# Energy cusp, chemical-potential jump and activation gap of a Laughlin liquid

## 1. Premises and conventions

Electrons of charge $-e$, with $e>0$, move in a sheet of area $A$ in a perpendicular magnetic field $B$. We use SI units and write $\kappa$ for the relative permittivity of the surrounding medium. The magnetic length, the number of flux quanta and the Coulomb energy scale are

$$
\ell=\sqrt{\frac{\hbar}{eB}},\qquad N_\phi=\frac{A}{2\pi\ell^2},\qquad E_C=\frac{e^2}{4\pi\varepsilon_0\kappa\,\ell}. \tag{1}
$$

For $N$ electrons the density is $n=N/A$ and the filling factor is $\nu=N/N_\phi$. The treatment of the clean sheet rests on three premises.

1. The electrons occupy one spin and valley component of a single Landau level, whose orbitals are those of the lowest level. Other levels are omitted, the sheet has zero thickness, and the interaction is the Coulomb law. A uniform background keeps the sheet neutral and is included in its energy $E$.
2. At $\nu=1/m$, with $m\ge 3$ an odd integer, the ground state is the Laughlin liquid. The low-lying states at and near this filling consist of the liquid with $N_h$ quasiholes and $N_e$ quasielectrons. These defects are localized: away from them the liquid is undisturbed.
3. Widely separated defects have additive energies $\epsilon_h$ and $\epsilon_e$, defined at fixed $B$ and $A$. Like defects do not bind, and the energy of a separated pair, $\Delta_0=\epsilon_e+\epsilon_h$, is positive.

The first premise fixes the field dependence of $\Delta_0$. Within one Landau level the kinetic energy is a constant per electron, which drops out of an energy difference at fixed $N$. When lengths are measured in units of $\ell$, the remaining Hamiltonian is $E_C$ times an operator that contains neither $B$ nor $\kappa$. A pair leaves $N$ unchanged, as Section 2 shows, so in a large system

$$
\Delta_0=C\,\frac{e^2}{4\pi\varepsilon_0\kappa\,\ell}\propto\sqrt{B}. \tag{2}
$$

The pure number $C$ depends on $m$. It is positive by the third premise and enters what follows as a parameter.

## 2. One electron is worth $m$ defects

To count states without an edge, place the electrons on a sphere pierced by $N_\phi$ flux quanta. In the stereographic coordinate $z$, the orbitals of the lowest level are $1,z,\dots,z^{N_\phi}$, multiplied by a common weight factor. A many-electron state is therefore an antisymmetric polynomial of degree at most $N_\phi$ in each $z_i$. The Laughlin polynomial

$$
\Psi_m=\prod_{i<j}(z_i-z_j)^m
$$

contains each $z_i$ in $N-1$ factors. Its degree in that variable is $m(N-1)$, and it covers the sphere without defects when $N_\phi=m(N-1)$.

A quasihole at the point $\eta$ is made by multiplying $\Psi_m$ by $\prod_i(z_i-\eta)$. This raises the degree in each variable by one and requires one more flux quantum. A quasielectron at the origin is made by applying $\prod_i\partial/\partial z_i$, which lowers the degree by one and requires one flux quantum less. With both kinds of defect present,

$$
N_\phi=m(N-1)+N_h-N_e. \tag{3}
$$

Now hold $B$ and $A$, and hence $N_\phi$, fixed. Let $N_0$ be the electron number of the defect-free liquid, so that $N_\phi=m(N_0-1)$. Its density in a large system is $n_0=1/(2\pi m\ell^2)$. Subtracting the two expressions for $N_\phi$ gives

$$
\delta N\equiv N-N_0=\frac{N_e-N_h}{m}. \tag{4}
$$

Removing one electron at fixed field thus creates $m$ quasiholes in excess of the quasielectrons, adding one creates an excess of $m$ quasielectrons, and creating a pair leaves $N$ unchanged.

The charges follow from the same count. Removing an electron changes the charge of the electron system by $+e$. By the second premise this charge resides at the defects, and the $m$ quasiholes are identical, so each carries $+e/m$. Likewise each quasielectron carries $-e/m$.

## 3. The cusp and the jump of the chemical potential

Let $E_0$ be the energy of the defect-free liquid. By the third premise,

$$
E=E_0+N_e\epsilon_e+N_h\epsilon_h. \tag{5}
$$

At given $N$, Eq. (4) fixes $N_e-N_h$ and leaves the number of additional pairs free. Each pair adds $\Delta_0>0$, so the ground state contains none. For $\delta N>0$ it has $N_e=m\,\delta N$ and $N_h=0$, and for $\delta N<0$ it has $N_h=m|\delta N|$ and $N_e=0$. Its energy above $E_0$ is $m\epsilon_e\,\delta N$ in the first case and $m\epsilon_h|\delta N|$ in the second. The two cases combine into

$$
E(N)=E_0+\mu_0\,\delta N+\frac{m\Delta_0}{2}\,|\delta N|,\qquad \mu_0=\frac m2(\epsilon_e-\epsilon_h). \tag{6}
$$

The term in $|\delta N|$ is a cusp at filling $1/m$. The zero-temperature chemical potentials on its two sides are

$$
\mu_+=E(N_0+1)-E(N_0)=m\epsilon_e,\qquad \mu_-=E(N_0)-E(N_0-1)=-m\epsilon_h, \tag{7}
$$

and their difference is

$$
\delta\mu=\mu_+-\mu_-=m\Delta_0. \tag{8}
$$

For any $\mu$ between $\mu_-$ and $\mu_+$, the minimum of $E-\mu N$ lies at $N_0$. Hence $\partial n/\partial\mu=0$ throughout this interval, and the liquid is incompressible.

The jump is independent of the zero of one-electron energy. Adding a constant $u$ per electron shifts $\epsilon_e$ by $u/m$ and $\epsilon_h$ by $-u/m$, according to Eq. (4). This moves $\mu_0$ by $u$ and leaves $\Delta_0$ unchanged.

The Coulomb interaction between distant defects also leaves the jump unchanged. Consider like defects of small density $n_q$ as point charges in the neutralizing background. All distances in their arrangement scale as $n_q^{-1/2}$, so the interaction energy per defect scales as $n_q^{1/2}$ and the energy per area as $n_q^{3/2}$. The contribution to $\mu$ is a density derivative of the latter. It is proportional to $n_q^{1/2}$ and vanishes as the cusp is approached from either side.

## 4. Thermal defects and the law of mass action

At temperature $T$ we need the number of states available to a defect. Expanding $\prod_i(z_i-\eta)$ in powers of $\eta$ produces the $N+1$ elementary symmetric polynomials of the $z_i$, which are linearly independent. A quasihole therefore has $n_0$ states per unit area in a large system. We extend this count by a further premise.

4. Each species has $n_0$ levels per unit area. The levels are independent, each holds at most one defect, and all are in equilibrium at the electron chemical potential $\mu$.

Equations (4) and (5) give

$$
E-\mu N=E_0-\mu N_0+N_e\left(\epsilon_e-\frac{\mu}{m}\right)+N_h\left(\epsilon_h+\frac{\mu}{m}\right). \tag{9}
$$

Quasielectrons thus have the chemical potential $\mu/m$ and quasiholes $-\mu/m$. The two add to zero, which is the equilibrium condition for creating and annihilating pairs. A level whose energy lies $x$ above the chemical potential of its species has the statistical weights $1$ when empty and $e^{-x/k_BT}$ when filled. Its mean occupation is

$$
f(x)=\frac{1}{e^{x/k_BT}+1},
$$

and the defect densities are $n_e=n_0f(\epsilon_e-\mu/m)$ and $n_h=n_0f(\epsilon_h+\mu/m)$.

When both arguments are large compared with $k_BT$, the defects are dilute and $f(x)$ may be replaced by $e^{-x/k_BT}$. The chemical potential then cancels from the product:

$$
n_en_h=n_i^2,\qquad n_i=n_0\,e^{-\Delta_0/2k_BT}. \tag{10}
$$

This is the law of mass action. At filling $1/m$ the two densities are equal, so each is $n_i$. The pair energy governs the product of two densities, and the square root supplies the factor $1/2$ in the exponent.

Away from this filling, the definition of $\mu_0$ gives $n_{e,h}=n_i\exp[\pm(\mu-\mu_0)/mk_BT]$. Equation (4) then reads $\delta n\equiv n-n_0=(2n_i/m)\sinh[(\mu-\mu_0)/mk_BT]$, or

$$
\mu=\mu_0+mk_BT\,\operatorname{arsinh}\frac{m\,\delta n}{2n_i},\qquad m|\delta n|\ll n_0. \tag{11}
$$

At finite temperature the jump is replaced by a smooth rise. Let $T\to0$ at fixed $\delta n\neq0$. The argument of the inverse hyperbolic sine grows as $e^{\Delta_0/2k_BT}$, and $\operatorname{arsinh}y\to\ln 2y$ for large positive $y$. Therefore $\mu\to\mu_0\pm m\Delta_0/2$ for the two signs of $\delta n$, in agreement with Eq. (8).

## 5. Disorder and the thermodynamic gap

We describe disorder by a model with two energies, $W$ and $\Gamma$, where $0\le\Gamma\le W$.

5. The levels of each species $s=e,h$ are spread uniformly from $\epsilon_s-W/2$ to $\epsilon_s+W/2$, with density of states $g=n_0/W$ per unit area. Levels below the mobility edge $\epsilon_s-\Gamma/2$ are localized. Levels above it are mobile, with a longitudinal diffusion constant $D_s$ that is independent of energy and temperature. The sheet is isotropic on average, the liquid itself carries no dissipative current, and $W$ and $\Gamma$ are independent of $B$, $T$ and $n$.

Localized and mobile levels both count in the density. The cheapest pair now costs $\Delta_0-W$, so for $W<\Delta_0$ the ground state still contains no pairs. For $\delta n>0$, quasielectrons of density $m\,\delta n$ fill their band from the bottom up to their chemical potential:

$$
m\,\delta n=g\left(\frac{\mu}{m}-\epsilon_e+\frac W2\right).
$$

For $\delta n<0$ the corresponding relation for quasiholes is $-m\,\delta n=g(-\mu/m-\epsilon_h+W/2)$. Solving each for $\mu$ gives, at $T=0$ and for $0<m|\delta n|<n_0$,

$$
\mu=\mu_0+\frac m2(\Delta_0-W)\operatorname{sgn}\delta n+\frac{m^2}{g}\,\delta n. \tag{12}
$$

The cusp survives, with the reduced jump

$$
\delta\mu=m(\Delta_0-W). \tag{13}
$$

For $W>\Delta_0$ both bands are partly filled when $\mu$ is near $\mu_0$. Subtracting their populations gives $\delta n=2g(\mu-\mu_0)/m^2$. The compressibility is then finite and the cusp is absent.

## 6. Activated conductivity

The density of mobile defects of species $s$ is

$$
n_s^{\rm mob}=g\int_{\epsilon_s-\Gamma/2}^{\epsilon_s+W/2}f(\epsilon-\zeta_s)\,d\epsilon,
$$

where $\zeta_e=\mu/m$ and $\zeta_h=-\mu/m$. A gradient of $\zeta_s$ drives a particle flux whose component along the gradient is $-D_s(\partial n_s^{\rm mob}/\partial\zeta_s)\nabla\zeta_s$. This flux must vanish when the electrochemical potential is uniform, so an electric force $q_s\mathbf E$ acts in the same way as $-\nabla\zeta_s$. Multiplying by the charge $q_s=\mp e/m$ gives the Einstein relation: species $s$ contributes $(e/m)^2D_s\,\partial n_s^{\rm mob}/\partial\zeta_s$ to $\sigma_{xx}$.

Since $\partial f/\partial\zeta_s=-\partial f/\partial\epsilon$, the derivative of the integral is the difference of the values of $gf$ at its two limits. Hence

$$
\sigma_{xx}=\sum_{s=e,h}\sigma_s\,[f(a_s)-f(a_s+w)],\qquad \sigma_s=\frac{e^2}{m^2}\,gD_s. \tag{14}
$$

Here $w=(W+\Gamma)/2$ is the width of the mobile part of a band, and

$$
a_e=\epsilon_e-\frac\Gamma2-\frac\mu m,\qquad a_h=\epsilon_h-\frac\Gamma2+\frac\mu m
$$

are the heights of the mobility edges above the respective chemical potentials. Their sum is independent of $\mu$ and defines the activation gap,

$$
\Delta\equiv a_e+a_h=\Delta_0-\Gamma=C\,\frac{e^2}{4\pi\varepsilon_0\kappa\,\ell}-\Gamma. \tag{15}
$$

For $\Delta>0$ this is the least energy of a separated pair with both members mobile.

Suppose that $a_e,a_h\gg k_BT$. With $p=e^{-a_s/k_BT}$ and $p'=e^{-(a_s+w)/k_BT}$, the bracket in Eq. (14) equals

$$
f(a_s)-f(a_s+w)=\frac{p-p'}{(1+p)(1+p')}.
$$

Replacing the denominator by one is the Boltzmann approximation. The bracket falls short of its Boltzmann value by a fraction smaller than $p+p'<2e^{-a_s/k_BT}$. In the same approximation $n_s^{\rm mob}=gk_BT(1-e^{-w/k_BT})e^{-a_s/k_BT}$, and the mobile defects obey their own law of mass action,

$$
n_e^{\rm mob}n_h^{\rm mob}=\left[gk_BT\left(1-e^{-w/k_BT}\right)\right]^2e^{-\Delta/k_BT}. \tag{16}
$$

No condition on the occupation of the localized levels was used, because the levels are independent. The conductivity becomes

$$
\sigma_{xx}=\left(1-e^{-w/k_BT}\right)\left(\sigma_e\,e^{-a_e/k_BT}+\sigma_h\,e^{-a_h/k_BT}\right). \tag{17}
$$

The two terms in the last bracket have a product that is independent of $\mu$. By the inequality of the arithmetic and geometric means, their sum is least when they are equal. This requires $a_e-a_h=k_BT\ln(\sigma_e/\sigma_h)$. Since $a_e-a_h=2(\mu_0-\mu)/m$, the minimum lies at $\mu=\mu_0-\tfrac12mk_BT\ln(\sigma_e/\sigma_h)$, and its value is

$$
\sigma_{xx}^{\min}=2\sqrt{\sigma_e\sigma_h}\,\left(1-e^{-w/k_BT}\right)e^{-\Delta/2k_BT}. \tag{18}
$$

At the minimum $a_{e,h}=\tfrac12[\Delta\pm k_BT\ln(\sigma_e/\sigma_h)]$, so for a fixed ratio $\sigma_e/\sigma_h$ the Boltzmann condition is $\Delta\gg2k_BT$.

The same exponent holds at filling $1/m$. The two bands have the same shape, so $n_e=n_h$ requires $\mu=\mu_0$, and then $a_e=a_h=\Delta/2$. Equation (17) reduces to Eq. (18) with $2\sqrt{\sigma_e\sigma_h}$ replaced by $\sigma_e+\sigma_h$.

Differentiating the logarithm of Eq. (18) gives the slope of an Arrhenius plot:

$$
-2k_B\frac{d\ln\sigma_{xx}^{\min}}{d(1/T)}=\Delta-\frac{2w}{e^{w/k_BT}-1}. \tag{19}
$$

The last term tends to zero exponentially for $k_BT\ll w$. In that range $\sigma_{xx}^{\min}\propto e^{-\Delta/2k_BT}$ with a temperature-independent prefactor.

For $W<\Delta_0$, Eqs. (13) and (15) relate the thermodynamic and transport gaps:

$$
\delta\mu=m\,[\Delta-(W-\Gamma)]\le m\Delta. \tag{20}
$$

The equality $\delta\mu=m\Delta$ holds when there are no localized levels, $W=\Gamma$, which includes the clean limit of Eq. (8). Localized levels below the mobility edges reduce the jump while leaving $\Delta$ unchanged.

## 7. The threshold field

Let $B$ vary, with the density adjusted to keep the filling at $1/m$. By Eq. (2), $\Delta_0$ grows as $\sqrt B$, while $\Gamma$ is constant. Setting $\Delta_0=\Gamma$ and using $\ell^{-2}=eB/\hbar$ gives, for $\Gamma>0$,

$$
B_c=\frac{\hbar}{e}\left(\frac{4\pi\varepsilon_0\kappa\,\Gamma}{Ce^2}\right)^2,\qquad \Delta=\Gamma\left(\sqrt{\frac{B}{B_c}}-1\right). \tag{21}
$$

A plot of $\Delta$ against $\sqrt B$ is a straight line with intercept $-\Gamma$, and its slope determines $C/\kappa$.

For $B<B_c$ the sum $a_e+a_h$ is negative, so at least one $a_s$ is negative at every $\mu$. In the interval $-m\epsilon_h<\mu<m\epsilon_e$ between the band centres, both $a_s+w$ are positive. At least one bracket in Eq. (14) therefore tends to one as $T\to0$. The conductivity remains finite at zero temperature throughout this interval: the activation gap has closed.

The jump of Eq. (13) vanishes when $\Delta_0=W$, at the field $B_W=B_c(W/\Gamma)^2\ge B_c$. For $B_c<B<B_W$ the model has a finite compressibility at $\mu_0$, supplied by localized levels, together with an activated conductivity.

## 8. The two gaps in a gated Corbino disk

Take a uniform annulus with contacts on its inner and outer rims, at radii $r_1$ and $r_2$. No edge of the sheet joins the two contacts. In a steady state with circular symmetry the electric field is radial, so the Hall current circulates and the radial current density is $j_r=\sigma_{xx}E_r$. Charge conservation gives $I=2\pi r\sigma_{xx}E_r$ at every radius. Integrating $E_r$ from $r_1$ to $r_2$ yields the voltage $V=I\ln(r_2/r_1)/(2\pi\sigma_{xx})$, and the linear conductance is

$$
G=\frac{2\pi\sigma_{xx}}{\ln(r_2/r_1)}. \tag{22}
$$

Let the gate be an ideal conductor at distance $d$, with capacitance per area $c_g=\kappa\varepsilon_0/d$. We take it to add the uniform charging energy $e^2n^2/2c_g$ per area and to leave $\Delta_0$ unchanged. Transferring an electron from the gate to the sheet changes the free energy by $e^2n/c_g+\mu$, up to a constant. In equilibrium this equals the work $eV_g$ done by the source, where $V_g$ is the gate voltage relative to the sheet:

$$
eV_g=\frac{e^2n}{c_g}+\mu+\text{const}. \tag{23}
$$

At $T=0$ the density therefore stays at $n_0$ over a gate interval $\delta V_g=\delta\mu/e$. The width of this interval gives the thermodynamic gap, and the temperature dependence of the minimum of $G$ gives the activation gap.

## 9. Numerical illustration

Consider a model of a graphite-gated graphene Corbino disk at $m=3$. The sheet stands for one spin and valley component of the zeroth Landau level of graphene and obeys premises 1 to 5. The graphite gate is treated as the ideal conductor of Section 8. The field is $B$ = 14 T, the gate distance is $d$ = 50 nm, and the ratio of radii is $r_2/r_1$ = 3.

The assumed parameters are $C$ = 0.10, $\kappa$ = 5, $\Gamma$ = 2 meV, $W$ = 3 meV and $D_e=D_h$ = 5 cm²/s. All the results below belong to this model.

Equation (1) gives $\ell$ = 6.86 nm and $E_C$ = 42.0 meV. The density at filling 1/3 is $n_0$ = 1.13 × 10¹¹ cm⁻², for which the capacitive part of the gate voltage is $en_0/c_g$ = 0.204 V. The clean pair energy is $\Delta_0$ = 4.20 meV, and the clean jump is $3\Delta_0$ = 12.6 meV.

With disorder, the zero-temperature jump of Eq. (13) is 3.60 meV, so the density is pinned over a gate interval of 3.60 mV. The activation gap is $\Delta$ = 2.20 meV, or $\Delta/k_B$ = 25.5 K. The jump is smaller than $3\Delta$ = 6.60 meV, as Eq. (20) requires for $W>\Gamma$.

The conductivity scale is $\sigma_e=\sigma_h$ = 3.35 × 10⁻⁶ S. Because the two are equal, the minimum lies at $\mu_0$, where Eq. (22) gives the following conductances.

| $T$ (K) | $\Delta/2k_BT$ | $G$ from Eq. (14) (S) | $G$ from Eq. (18) (S) |
|---|---|---|---|
| 1.5 | 8.51 | 7.71 × 10⁻⁹ | 7.71 × 10⁻⁹ |
| 2 | 6.38 | 6.46 × 10⁻⁸ | 6.47 × 10⁻⁸ |
| 3 | 4.26 | 5.36 × 10⁻⁷ | 5.43 × 10⁻⁷ |

An Arrhenius line through the first and last values from Eq. (14) gives a gap of 2.19 meV, within one per cent of $\Delta$. When the field is lowered at fixed filling, the jump of the chemical potential vanishes at $B_W$ = 7.14 T, and the activation gap closes at $B_c$ = 3.17 T.

Compared with the clean pair energy $\Delta_0\propto\sqrt B$, the activation gap $\Delta$ is lower by $\Gamma$ = 2 meV and the zero-temperature jump per defect $\delta\mu/3$ by $W$ = 3 meV, until each reaches zero. The figure shows the three energies against the field at filling 1/3, with $C$ = 0.10 and $\kappa$ = 5, and draws a closed gap as zero. Between $B_c$, where $\Delta$ leaves the axis, and $B_W$, where $\delta\mu/3$ does, the conductivity is activated although the chemical potential has no jump.

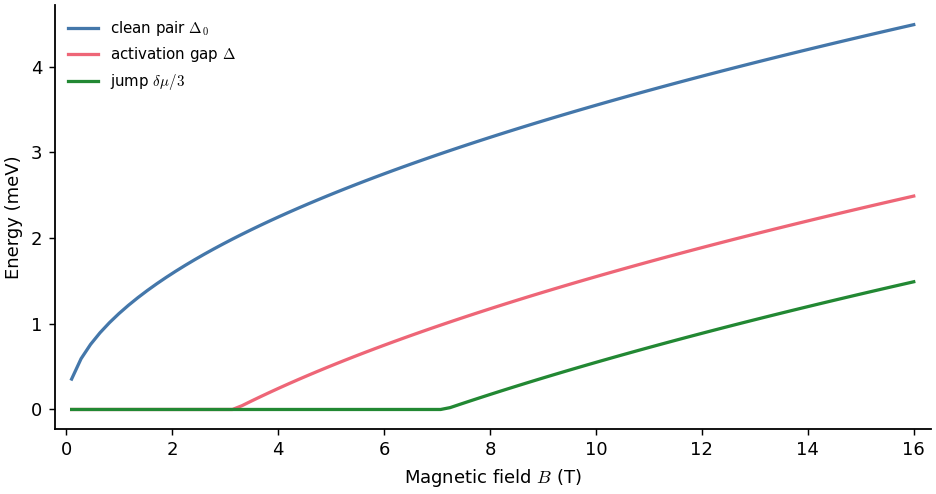

